\section*{The winding-number offset and the two-band assumption}

\subsection*{Statement}

Electrons of charge $-e$ move in a plane in a uniform field $B>0$ along $z$, and $\ell^2=\hbar/(eB)$. The wave vector, measured from the valley centre, has polar coordinates $(k,\theta)$. A prime denotes $d/dk$, and spin is left out. The two-band Hamiltonian is
\begin{equation}\label{eq:H2}
H_2=\begin{pmatrix}\Delta & f(k)\,e^{iw\theta}\\ f(k)\,e^{-iw\theta} & -\Delta\end{pmatrix},
\end{equation}
with a constant $\Delta>0$, an integer winding $w$, and $f>0$, $f'>0$ for $k>0$. Its bands $\pm E$, with $E=\sqrt{\Delta^2+f^2}$, are particle-hole symmetric. On an orbit in the upper band the Berry phase $\Gamma$ and the orbital-moment phase $\Phi$ are
\begin{equation}\label{eq:phases}
\Gamma=\pi w\Bigl(1-\frac{\Delta}{E}\Bigr),\qquad \Phi=\pi w\,\frac{\Delta}{E}.
\end{equation}
They add up to $\pi w$, and the semiclassical levels obey
\begin{equation}\label{eq:rule2}
\ell^2A=2\pi\Bigl(n+\frac12-\frac w2\Bigr),
\end{equation}
where $n$ is an integer and $A=\pi k^2$ is the area inside the zero-field contour of energy $E$. For $w=1$ and $f=\hbar vk$ this gives $E_n^2=\Delta^2+2n\hbar v^2eB$; for $w=-1$, $n$ is replaced by $n+1$.

The assumption examined here is that there are two bands. Biased bilayer graphene is modelled by the four-band Hamiltonian
\begin{equation}\label{eq:H4}
H_4=\begin{pmatrix}
\Delta & \kappa e^{i\tau\theta} & 0 & 0\\
\kappa e^{-i\tau\theta} & \Delta & -t & 0\\
0 & -t & -\Delta & \kappa e^{i\tau\theta}\\
0 & 0 & \kappa e^{-i\tau\theta} & -\Delta
\end{pmatrix},\qquad \kappa=\hbar vk .
\end{equation}
The first two orbitals lie in one layer and the last two in the other. The bias separates the layers in energy by $2\Delta$, $t>0$ is the interlayer coupling, and $\tau=\pm1$ labels the valley. For $E,\Delta,\kappa\ll t$, eliminating the two middle orbitals in second-order perturbation theory gives \eqref{eq:H2} with $f=\kappa^2/t$ and $w=2\tau$.

When all four bands are kept, the levels in the window $\Delta<E<\sqrt{t^2+\Delta^2}$ obey
\begin{equation}\label{eq:rule4}
\ell^2A=2\pi\Bigl(n+\frac12-\frac w2-\tau\delta\Bigr),\qquad
\delta=\frac{E\Delta}{R},\qquad R=\sqrt{4E^2\Delta^2+t^2(E^2-\Delta^2)},
\end{equation}
where $A$ now belongs to the four-band contour. The correction $\tau\delta$ is independent of $B$ and has opposite signs in the two valleys. Its first term in powers of $1/t$ is $\tau\delta_1$, with
\begin{equation}\label{eq:first}
\delta_1=\frac{\Delta}{t}\,\frac{E}{\sqrt{E^2-\Delta^2}},\qquad
\delta=\frac{\delta_1}{\sqrt{1+4\delta_1^2}} .
\end{equation}

\subsection*{The phase sum for circular orbits}

The starting point is Onsager's rule with its first correction, which holds for a closed orbit in a nondegenerate band as an expansion in $B$ at fixed energy. A circular orbit with $E'>0$ is traversed counterclockwise, and the rule reads
\begin{equation}\label{eq:onsager}
\ell^2A+\Gamma+\Phi=2\pi\Bigl(n+\frac12\Bigr),\qquad
\Gamma=i\int_0^{2\pi}\langle u|\partial_\theta u\rangle\,d\theta,\qquad
\Phi=\ell^2MB\,\frac{dA}{dE}.
\end{equation}
Here $u$ is the normalised band eigenvector. The orbital moment
\begin{equation}
M=\frac{e}{\hbar k}\,\mathrm{Im}\,\langle\partial_ku|(H-E)|\partial_\theta u\rangle
\end{equation}
shifts the band energy by $-MB$, and $\Phi$ is the resulting change of $\ell^2A$.

Both Hamiltonians have the form $H=e^{-iJ\theta}h(k)\,e^{iJ\theta}$ with a real symmetric matrix $h$. For $H_2$, $J=\mathrm{diag}(0,w)$, and for $H_4$, $J=\tau\,\mathrm{diag}(0,1,1,2)$. Choose the gauge $u=e^{-iJ\theta}c(k)$, with $c$ a real unit eigenvector of $h$. Then $\partial_\theta u=-iJu$, so that
\begin{equation}\label{eq:GM}
\Gamma=2\pi\,c^TJc,\qquad M=-\frac{e}{\hbar k}\,(c')^T(h-E)Jc .
\end{equation}
Differentiating $(h-E)c=0$ gives $(h-E)c'=-(h'-E')c$ and $E'=c^Th'c$. With $dA/dE=2\pi k/E'$ it follows that
\begin{equation}
\Phi=2\pi\,\frac{c^Th'Jc}{c^Th'c}-2\pi\,c^TJc .
\end{equation}
The last term cancels $\Gamma$ and leaves
\begin{equation}\label{eq:sum}
\Gamma+\Phi=\pi\,\frac{\sum_{i,j}h'_{ij}c_ic_j\,(J_i+J_j)}{\sum_{i,j}h'_{ij}c_ic_j},
\end{equation}
where $J_i$ are the diagonal entries of $J$. The phase sum is thus $\pi$ times the mean of $J_i+J_j$, each matrix element being weighted by its contribution to the group velocity.

\subsection*{Where the assumption enters}

For $H_2$ the matrix $h'$ has a single pair of nonzero elements, $h'_{12}=h'_{21}=f'$, and $J_1+J_2=w$. The weight cancels from \eqref{eq:sum}, which gives $\Gamma+\Phi=\pi w$ whatever the eigenvector is. Inserting $c_2^2=(1-\Delta/E)/2$ into \eqref{eq:GM} gives $\Gamma$, and subtraction gives $\Phi$. This proves \eqref{eq:phases} and \eqref{eq:rule2}.

The cancellation of the weight is the step that uses two bands. For $H_4$ the matrix $h'$ has two pairs of nonzero elements, $h'_{12}=h'_{34}=\hbar v$ and their transposes, one pair in each layer. They carry $J_1+J_2=\tau$ and $J_3+J_4=3\tau$, so that
\begin{equation}\label{eq:imbalance}
\Gamma+\Phi=\pi\tau\,\frac{c_1c_2+3c_3c_4}{c_1c_2+c_3c_4}=2\pi\tau(1+\delta),\qquad
\delta=\frac12\,\frac{c_3c_4-c_1c_2}{c_3c_4+c_1c_2}.
\end{equation}
The sum equals $\pi w$ when the two layers contribute equally to the velocity, and $2\delta$ is their relative imbalance.

\subsection*{The correction}

With $x=\kappa^2$, the zero-field secular equation of $H_4$ is
\begin{equation}
\bigl[(E-\Delta)^2-x\bigr]\bigl[(E+\Delta)^2-x\bigr]=t^2(E^2-\Delta^2).
\end{equation}
Its roots are $x=E^2+\Delta^2\pm R$. Their product, $(E^2-\Delta^2)(E^2-\Delta^2-t^2)$, is negative in the window, so there is one contour,
\begin{equation}\label{eq:contour}
x(E)=E^2+\Delta^2+R .
\end{equation}
Since $x$ increases with $E$, $E'>0$. The band is nondegenerate because $h$ is tridiagonal with nonzero off-diagonal elements. The conditions of \eqref{eq:onsager} are therefore met.

The four rows of $hc=Ec$ are
\begin{equation}
\begin{aligned}
\kappa c_2&=(E-\Delta)c_1, & tc_3&=\kappa c_1-(E-\Delta)c_2,\\
\kappa c_3&=(E+\Delta)c_4, & tc_2&=\kappa c_4-(E+\Delta)c_3 .
\end{aligned}
\end{equation}
Multiply the right-hand equations by $\kappa c_2$ and $\kappa c_3$ respectively, and use the left-hand ones:
\begin{equation}
\kappa t\,c_2c_3=\bigl[x-(E-\Delta)^2\bigr]c_1c_2=\bigl[x-(E+\Delta)^2\bigr]c_3c_4 .
\end{equation}
By \eqref{eq:contour} the two brackets equal $R+2E\Delta$ and $R-2E\Delta$. Hence $c_3c_4/(c_1c_2)=(R+2E\Delta)/(R-2E\Delta)$, and \eqref{eq:imbalance} gives $\delta=E\Delta/R$. This proves \eqref{eq:rule4}. Equation \eqref{eq:first} follows from
\begin{equation}\label{eq:inverse}
\frac1{\delta^2}=4+t^2\Bigl(\frac1{\Delta^2}-\frac1{E^2}\Bigr)=4+\frac1{\delta_1^2}.
\end{equation}

\subsection*{The next order in the field}

In the field the kinetic wave vector obeys $[k_x,k_y]=-i/\ell^2$, so $k_x+ik_y=\sqrt2\,a^\dagger/\ell$ with an oscillator raising operator $a^\dagger$. For $\tau=1$ the four components of an eigenstate are proportional to the oscillator states $|N\rangle,|N-1\rangle,|N-1\rangle,|N-2\rangle$, with $N=n$. For $\tau=-1$ the order is reversed and $N=n+2$. In both valleys $N-\frac12=n+\frac12-\frac w2$.

Take $N\ge2$ and put $b=2(\hbar v/\ell)^2$ and $y=(N-\frac12)b$. Then $H_4$ reduces to the matrix $h$ with $\kappa^2$ replaced by $y+\tau b/2$ in the first layer and by $y-\tau b/2$ in the second. Its secular equation is
\begin{equation}\label{eq:landau}
(y-E^2-\Delta^2)^2=R_B^2,\qquad R_B=\sqrt{(2E\Delta+\tau b/2)^2+t^2(E^2-\Delta^2)} .
\end{equation}
The triangle inequality gives $|R_B-R|\le b/2$. In the window the root $y=E^2+\Delta^2-R_B$ is therefore below $b/2$ and is excluded by $N\ge2$. The other root is $y=x+R_B-R$. Since $\ell^2A=2\pi x/b$, expanding $R_B$ in $b$ yields
\begin{equation}
\frac{\ell^2A}{2\pi}=N-\frac12-\tau\delta-\epsilon+O(B^2),\qquad
\epsilon=\frac{b\,t^2(E^2-\Delta^2)}{8R^3}.
\end{equation}
This reproduces \eqref{eq:rule4}. The next term, $\epsilon$, is proportional to $B$ and is the same in both valleys.

\subsection*{Size in the bilayer model}

By \eqref{eq:inverse}, $\delta$ vanishes as $\Delta\to0$ at fixed $E$. At fixed bias it falls monotonically with energy from the limit $1/2$ at $E\to\Delta$ and stays above $\Delta/\sqrt{t^2+4\Delta^2}$.

Rule \eqref{eq:rule2} gives levels of equal $N$ the same energy in both valleys. Rule \eqref{eq:rule4} places them at $x(E_\tau)=(N-\frac12-\tau\delta)b$, so to first order in $B$ they are split by
\begin{equation}\label{eq:split}
E_--E_+=2\delta\,\hbar\omega_c,\qquad
\hbar\omega_c=\frac{b}{dx/dE}=\frac{bR}{E\,(2R+t^2+4\Delta^2)} .
\end{equation}
Here $\hbar\omega_c$ is the level spacing within one valley, and the right-hand sides are evaluated at the energy $E_0$ defined by $x(E_0)=(N-\frac12)b$.

Take the assumed model parameters $t=0.4$ eV, $\hbar v=0.65$ eV\,nm and $\Delta=50$ meV, and a field of 1 T. The numbers that follow are those of this model. The window extends up to 403 meV, and $\delta$ exceeds 0.12 throughout it.

\begin{center}
\begin{tabular}{cccc}
\hline
$E$ (meV) & $\delta_1$ & $\delta$ & $\epsilon$\\
\hline
60 & 0.226 & 0.206 & 0.0091\\
100 & 0.144 & 0.139 & 0.0041\\
200 & 0.129 & 0.125 & 0.0019\\
\hline
\end{tabular}
\end{center}

At each of these energies $\epsilon$ is less than a tenth of $\delta$, so the two additional bands change the offset more than the next order in the field does.

The four-band correction $\delta$ is compared in the figure with its first-order form $\delta_1$ and with the field term $\epsilon$ across the window, for the same model parameters and $B=1$ T. The first-order form follows $\delta$ closely at high energy but overshoots near the band edge $E=\Delta=50$ meV, where it diverges while $\delta$ tends to $1/2$. The term $\epsilon$ peaks just above the edge and stays below a tenth of $\delta$ over the whole range.

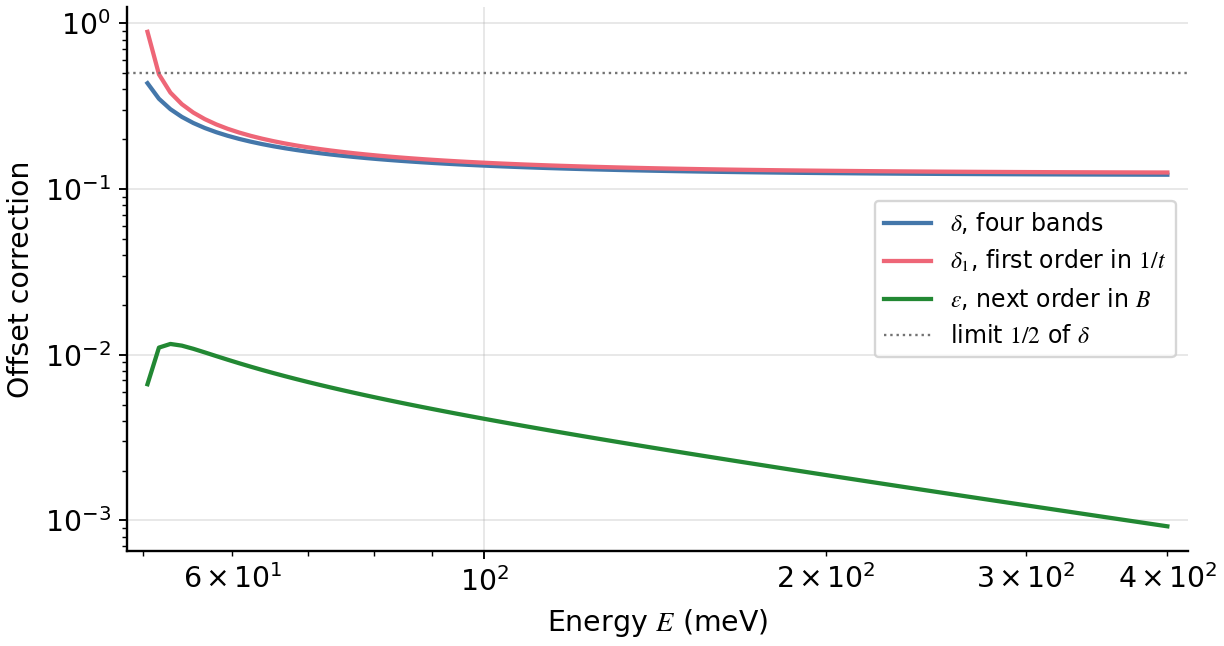

For $N=20$ one finds $E_0=65.6$ meV, $\delta=0.180$ and $\hbar\omega_c=1.73$ meV. Equation \eqref{eq:split} then gives a valley splitting of 0.622 meV. The roots of \eqref{eq:landau} are $E_+=65.30$ meV and $E_-=65.93$ meV, whose difference before rounding is 0.622 meV. Two levels that coincide under the two-band rule are thus separated by 36 percent of the level spacing.